Dear colleague,

Your evaporation cell feeds gallium to a silicon wafer at a steady rate, and you want the dopant profile that results. The answer belongs to a family in which the surface concentration rises as a power of time. I build that family in five problems and then apply it to your cell in three more.

**Conventions.** The wafer fills $x>0$, and $C(x,t)$ is the number of gallium atoms per volume. The diffusivity $D$ is constant, the wafer holds no gallium at $t=0$, and $C$ falls to zero at great depth. Then

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad J=-D\,\frac{\partial C}{\partial x},$$

with the flux $J$ counted positive into the wafer. The repeated error integrals are

$$\mathrm{i}^0\mathrm{erfc}\,z=\mathrm{erfc}\,z,\qquad \mathrm{i}^n\mathrm{erfc}\,z=\int_z^\infty \mathrm{i}^{n-1}\mathrm{erfc}\,u\,du\quad(n\ge1).$$

The prefix $\mathrm{i}^n$ counts integrations and is not a power of the imaginary unit. I write $E_n(z)=\mathrm{i}^n\mathrm{erfc}\,z$ and add $E_{-1}(z)=(2/\sqrt\pi)\,e^{-z^2}$, so that $E_n'=-E_{n-1}$ holds for every integer $n\ge0$.

## Problem 1: From two variables to one

The surface concentration is held at $C(0,t)=A\,t^{n/2}$ with an integer $n\ge0$. Try $C=t^{n/2}f(z)$ with $z=x/(2\sqrt{Dt})$, and find the equation for $f$.

**Solution.** At fixed $x$ we have $\partial z/\partial t=-z/(2t)$, and at fixed $t$ we have $\partial z/\partial x=1/(2\sqrt{Dt})$. Hence

$$\frac{\partial C}{\partial t}=t^{n/2-1}\left(\frac n2 f-\frac z2 f'\right),\qquad D\,\frac{\partial^2C}{\partial x^2}=\frac{t^{n/2-1}}{4}\,f''.$$

Equating the two and multiplying by $4t^{1-n/2}$ gives

$$f''+2z f'-2n f=0.$$

Time has dropped out, so the trial form is consistent. The surface condition becomes $f(0)=A$. For any fixed $x>0$, the limit $t\to0$ sends $z$ to infinity, so the empty wafer at the start requires $t^{n/2}f(z)\to0$ in that limit.

## Problem 2: The repeated integrals solve it

Show that

$$E_n(z)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{s^n}{n!}\,e^{-(s+z)^2}\,ds\qquad(n\ge0),$$

and that $E_n$ satisfies the equation of Problem 1.

**Solution.** Call the right-hand side $H_n(z)$ and let $g=e^{-(s+z)^2}$. For $n=0$ the substitution $u=s+z$ gives $H_0=\mathrm{erfc}\,z$. Since $g$ depends on $s+z$, we have $\partial g/\partial z=\partial g/\partial s$. For $n\ge1$ an integration by parts then gives

$$H_n'=\frac{2}{\sqrt\pi}\int_0^\infty\frac{s^n}{n!}\,\frac{\partial g}{\partial s}\,ds=-\frac{2}{\sqrt\pi}\int_0^\infty\frac{s^{n-1}}{(n-1)!}\,g\,ds=-H_{n-1}.$$

Because $H_n\to0$ as $z\to\infty$, integration gives $H_n(z)=\int_z^\infty H_{n-1}(u)\,du$. This is the defining recursion with the same starting function, so $H_n=E_n$.

For the differential equation, use $\partial g/\partial s=-2(s+z)g$. Differentiating once more,

$$\frac{\partial^2g}{\partial s^2}+2z\,\frac{\partial g}{\partial s}=-2\,\frac{\partial}{\partial s}(s g).$$

Multiply by $(2/\sqrt\pi)\,s^n/n!$ and integrate over $s$. On the left this produces $E_n''+2zE_n'$. On the right, an integration by parts has a boundary term proportional to $s^{n+1}g$, which vanishes at both ends. What remains is $2nE_n$. Therefore

$$E_n''+2zE_n'-2nE_n=0.$$

## Problem 3: The surface value and the full profile

Find $E_n(0)$, write the profile for $C(0,t)=A\,t^{n/2}$, and show that no second profile meets the same conditions.

**Solution.** At $z=0$ the integral of Problem 2 is a gamma function:

$$E_n(0)=\frac{2}{\sqrt\pi\,n!}\int_0^\infty s^n e^{-s^2}ds=\frac{\Gamma\!\left(\frac{n+1}{2}\right)}{\sqrt\pi\;n!}.$$

Legendre's duplication formula reads $n!=2^n\,\Gamma\!\left(\frac{n+1}{2}\right)\Gamma\!\left(1+\frac n2\right)/\sqrt\pi$. It turns the quotient into

$$E_n(0)=\frac{1}{2^n\,\Gamma\!\left(1+\frac n2\right)}.$$

Dividing $E_n$ by its surface value and multiplying by $A\,t^{n/2}$ gives the result:

$$\boxed{C(x,t)=A\,t^{n/2}\;2^n\,\Gamma\!\left(1+\tfrac n2\right)\,\mathrm{i}^n\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right)}$$

The initial condition holds because $E_n(z)\to0$ as $z\to\infty$.

For uniqueness, admit solutions that are smooth for $t>0$, decay with depth fast enough for the integrals below to exist and be differentiated in time, and satisfy $\int_0^\infty C^2dx\to0$ as $t\to0$. The boxed profile qualifies, since its integral of $C^2$ is proportional to $t^{n+1/2}$. Let $w$ be the difference of two such solutions. Then

$$\frac{d}{dt}\int_0^\infty w^2dx=2D\int_0^\infty w\,\frac{\partial^2w}{\partial x^2}\,dx=-2D\left[w\,\frac{\partial w}{\partial x}\right]_{x=0}-2D\int_0^\infty\left(\frac{\partial w}{\partial x}\right)^2dx.$$

Equal surface concentrations make $w=0$ at $x=0$, so the bracket vanishes and the integral of $w^2$ cannot grow. It starts from zero, hence $w=0$ throughout. The bracket also vanishes when the two solutions share the same surface flux, because then $\partial w/\partial x=0$ there. The argument therefore covers a prescribed flux as well, which is the condition your cell sets.

## Problem 4: What the source must deliver

Find the surface flux $J(0,t)$ and the dose $Q(t)=\int_0^\infty C\,dx$ for each $n$. For which $n$ is the flux constant?

**Solution.** The derivative rule $E_n'=-E_{n-1}$ gives

$$J(0,t)=A\,t^{n/2}\,2^n\,\Gamma\!\left(1+\tfrac n2\right)\frac{D}{2\sqrt{Dt}}\,E_{n-1}(0).$$

For $n\ge1$ Problem 3 supplies $E_{n-1}(0)=1/\left[2^{n-1}\Gamma\!\left(\frac{n+1}2\right)\right]$. For $n=0$ the same expression equals $2/\sqrt\pi$, which is $E_{-1}(0)$. So for all $n\ge0$

$$J(0,t)=A\sqrt D\;\frac{\Gamma\!\left(1+\frac n2\right)}{\Gamma\!\left(\frac{n+1}{2}\right)}\;t^{(n-1)/2}.$$

For the dose, $dx=2\sqrt{Dt}\,dz$ and $\int_0^\infty E_n\,dz=E_{n+1}(0)$, so

$$Q(t)=A\sqrt D\;\frac{\Gamma\!\left(1+\frac n2\right)}{\Gamma\!\left(\frac{n+3}{2}\right)}\;t^{(n+1)/2}.$$

Since $\Gamma\!\left(\frac{n+3}2\right)=\frac{n+1}2\,\Gamma\!\left(\frac{n+1}2\right)$, the time derivative of $Q$ equals $J(0,t)$, as conservation of atoms demands.

The flux is independent of time when $(n-1)/2=0$, that is, for $n=1$. A fixed surface concentration ($n=0$) needs a flux that falls as $t^{-1/2}$, and $n=3$ needs one that grows in proportion to $t$.

## Problem 5: The constant-flux profile

A constant flux $F$ enters the wafer from $t=0$ on. Find $C(x,t)$ in elementary functions and $\mathrm{erfc}$, the surface concentration, and the flux at depth $x$.

**Solution.** Set $n=1$ in Problem 4. With $\Gamma(3/2)=\sqrt\pi/2$ and $\Gamma(1)=1$ the flux is $F=A\sqrt{\pi D}/2$, so $A=2F/\sqrt{\pi D}$. Hence

$$C(0,t)=2F\sqrt{\frac{t}{\pi D}},\qquad C(x,t)=2F\sqrt{\frac tD}\;\mathrm{i}^1\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

One integration by parts of $\int_z^\infty\mathrm{erfc}\,u\,du$ gives $\mathrm{i}^1\mathrm{erfc}\,z=e^{-z^2}/\sqrt\pi-z\,\mathrm{erfc}\,z$, and therefore

$$C(x,t)=2F\sqrt{\frac{t}{\pi D}}\;e^{-x^2/(4Dt)}-\frac{F x}{D}\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

The flux at depth is $J(x,t)=F\,\mathrm{erfc}\!\left(x/(2\sqrt{Dt})\right)$. At the surface the slope $\partial C/\partial x=-F/D$ does not change with time: successive profiles start higher, yet with the same steepness. The dose is $Q=Ft$.

## Problem 6: Your cell and a model wafer

The cell is at 1100 K and has an orifice of 1 mm² at a distance of 20 cm from the wafer, which faces it on the axis. The gallium vapour is monatomic, with an atomic mass of 69.723 amu and an assumed pressure of 0.01 Pa in the cell. An assumed fraction 0.5 of the arriving atoms enters the crystal, and the rest leaves.

The wafer is a model semiconductor of the silicon kind. It has an assumed gallium diffusivity of 10⁻¹³ cm²/s, an assumed solubility limit of 2 × 10¹⁹ cm⁻³ and a given uniform donor density of 10¹⁶ cm⁻³. Each gallium atom counts as one acceptor, and the donors stay in place. The run lasts 3600 s. Find the flux, the surface concentration, the dose, the junction depth and the longest run that the solubility limit permits.

**Solution.** For an ideal gas in molecular flow through a thin orifice, the effusion rate per orifice area is $p/\sqrt{2\pi m k_BT}$. The emission per solid angle follows the cosine law. The integral of $\cos\theta$ over the half-sphere is $\pi$, so the axial direction receives $1/\pi$ of the total rate per unit solid angle. With orifice area $a$, a distance $L$ much larger than the orifice, and uptake fraction $\sigma$,

$$F=\sigma\,\frac{a}{\pi L^2}\,\frac{p}{\sqrt{2\pi m k_BT}}.$$

This gives $F=$ 3.79 × 10¹⁰ cm⁻² s⁻¹. Problem 5 then yields a surface concentration of 8.10 × 10¹⁸ cm⁻³ at the end of the run and a dose of 1.36 × 10¹⁴ cm⁻². The length $2\sqrt{Dt}$ is 379 nm. Inside the wafer the model gives:

| Depth (nm) | Gallium (cm⁻³) | Flux relative to $F$ |
|---|---|---|
| 200 | 2.69 × 10¹⁸ | 0.456 |
| 400 | 6.08 × 10¹⁷ | 0.136 |
| 600 | 8.95 × 10¹⁶ | 0.0253 |

The junction lies where gallium and donors balance. With $N_B$ the donor density and $z_j=x_j/(2\sqrt{Dt})$, the condition is

$$\sqrt\pi\;\mathrm{i}^1\mathrm{erfc}\,z_j=\frac{N_B}{C(0,t)}.$$

The left side falls steadily from 1 to 0, and the right side lies between these values, so there is one root. It is $z_j=$ 2.07, which puts the junction at 786 nm.

The balance of gallium and donors that fixes the junction is drawn here as the crossing of the gallium profile with the uniform donor density, halfway through the run and at its end, on a logarithmic concentration axis. The flux is held at $F=$ 3.79 × 10¹⁰ cm⁻² s⁻¹ and the diffusivity at $D=$ 10⁻¹³ cm²/s. Between the two times the surface concentration rises only modestly, while the crossing moves clearly deeper into the wafer.

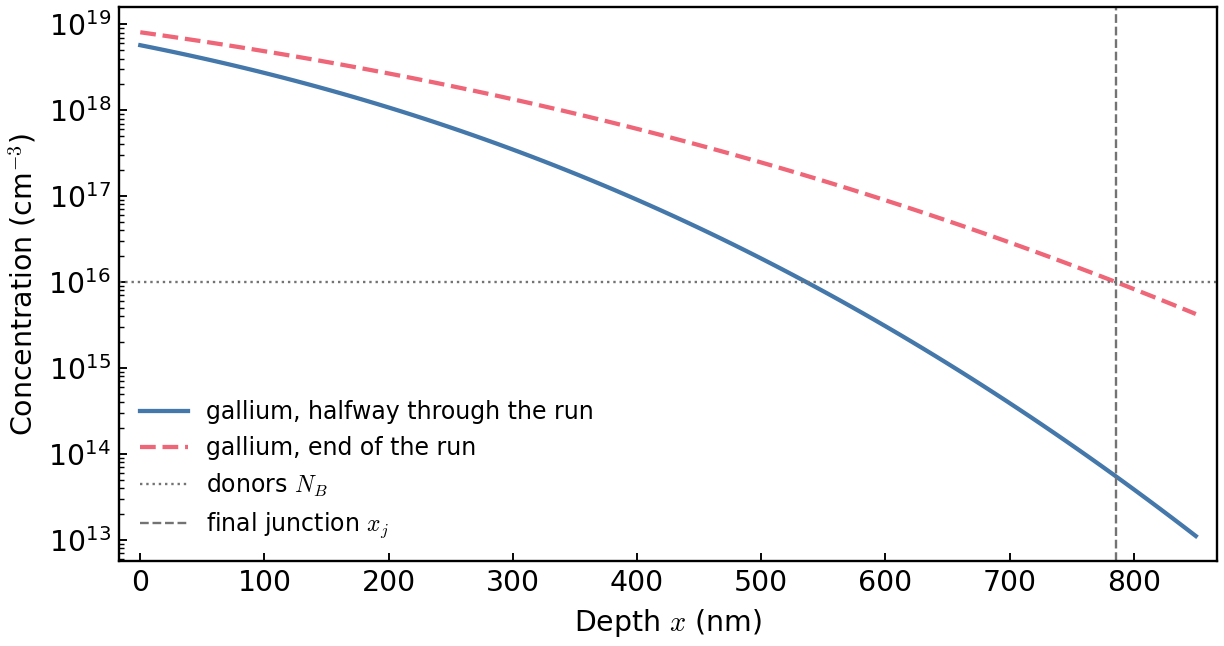

The surface reaches the solubility limit $C_{\mathrm{sol}}$ at

$$t_{\mathrm{sol}}=\frac{\pi D\,C_{\mathrm{sol}}^2}{4F^2},$$

which is 2.19 × 10⁴ s here. The planned run is shorter, so the constant-flux solution respects the limit from start to finish. Doubling the flux would cut the permitted time to one quarter, and the largest permitted dose $F\,t_{\mathrm{sol}}$ to one half.

## Problem 7: The cell drifts

Suppose the flux into the wafer rises linearly during the run, from $F_0$ at the start to $F_0(1+\delta)$ at the end $t_1$, with a given $\delta$ of 6 percent. Let $F_0$ be the flux of Problem 6. By how much do the final surface concentration and dose exceed their drift-free values?

**Solution.** The diffusion equation is linear, so the flux $F_0+F_0\delta\,t/t_1$ can be treated as two sources. The first is the case $n=1$. The second grows in proportion to $t$, which is the case $n=3$. With $\Gamma(5/2)=3\sqrt\pi/4$ and $\Gamma(2)=1$, Problem 4 fixes its amplitude:

$$A_3\sqrt D\;\frac{3\sqrt\pi}{4}=\frac{F_0\delta}{t_1}\quad\Rightarrow\quad A_3=\frac{4F_0\delta}{3\sqrt{\pi D}\;t_1}.$$

Adding $A_3t_1^{3/2}$ to the drift-free surface concentration, and the time integral of the extra flux to the dose, gives

$$C(0,t_1)=2F_0\sqrt{\frac{t_1}{\pi D}}\left(1+\frac{2\delta}{3}\right),\qquad Q(t_1)=F_0t_1\left(1+\frac\delta2\right).$$

The surface concentration is therefore higher by 4 percent and the dose by 3 percent. The surface value becomes 8.43 × 10¹⁸ cm⁻³, still below the assumed solubility limit.

## Problem 8: Reading the model backwards

A test wafer from a run with the same duration and drift has a given dose of 1.2 × 10¹⁴ cm⁻² and a given surface concentration of 6 × 10¹⁸ cm⁻³; both are made-up readings. Replace the assumed diffusivity and uptake fraction by values inferred from them.

**Solution.** The dose gives the initial flux without any knowledge of $D$:

$$F_0=\frac{Q}{t_1(1+\delta/2)}.$$

Inserting this into the surface concentration of Problem 7 and solving for $D$ gives

$$D=\frac{4Q^2}{\pi\,t_1\,C(0,t_1)^2}\left(\frac{1+2\delta/3}{1+\delta/2}\right)^2.$$

The readings yield $F_0=$ 3.24 × 10¹⁰ cm⁻² s⁻¹ and $D=$ 1.44 × 10⁻¹³ cm²/s. Dividing $F_0$ by the arrival rate calculated in Problem 6 gives an uptake fraction of 0.427. This fraction still rests on the assumed cell pressure, whereas $F_0$ and $D$ do not.

Had you ignored the drift, the bracket would have been replaced by 1 and the inferred diffusivity would have come out too low by 1.9 percent. The dose fixes how much gallium entered, and the surface concentration then fixes how quickly it moved inward.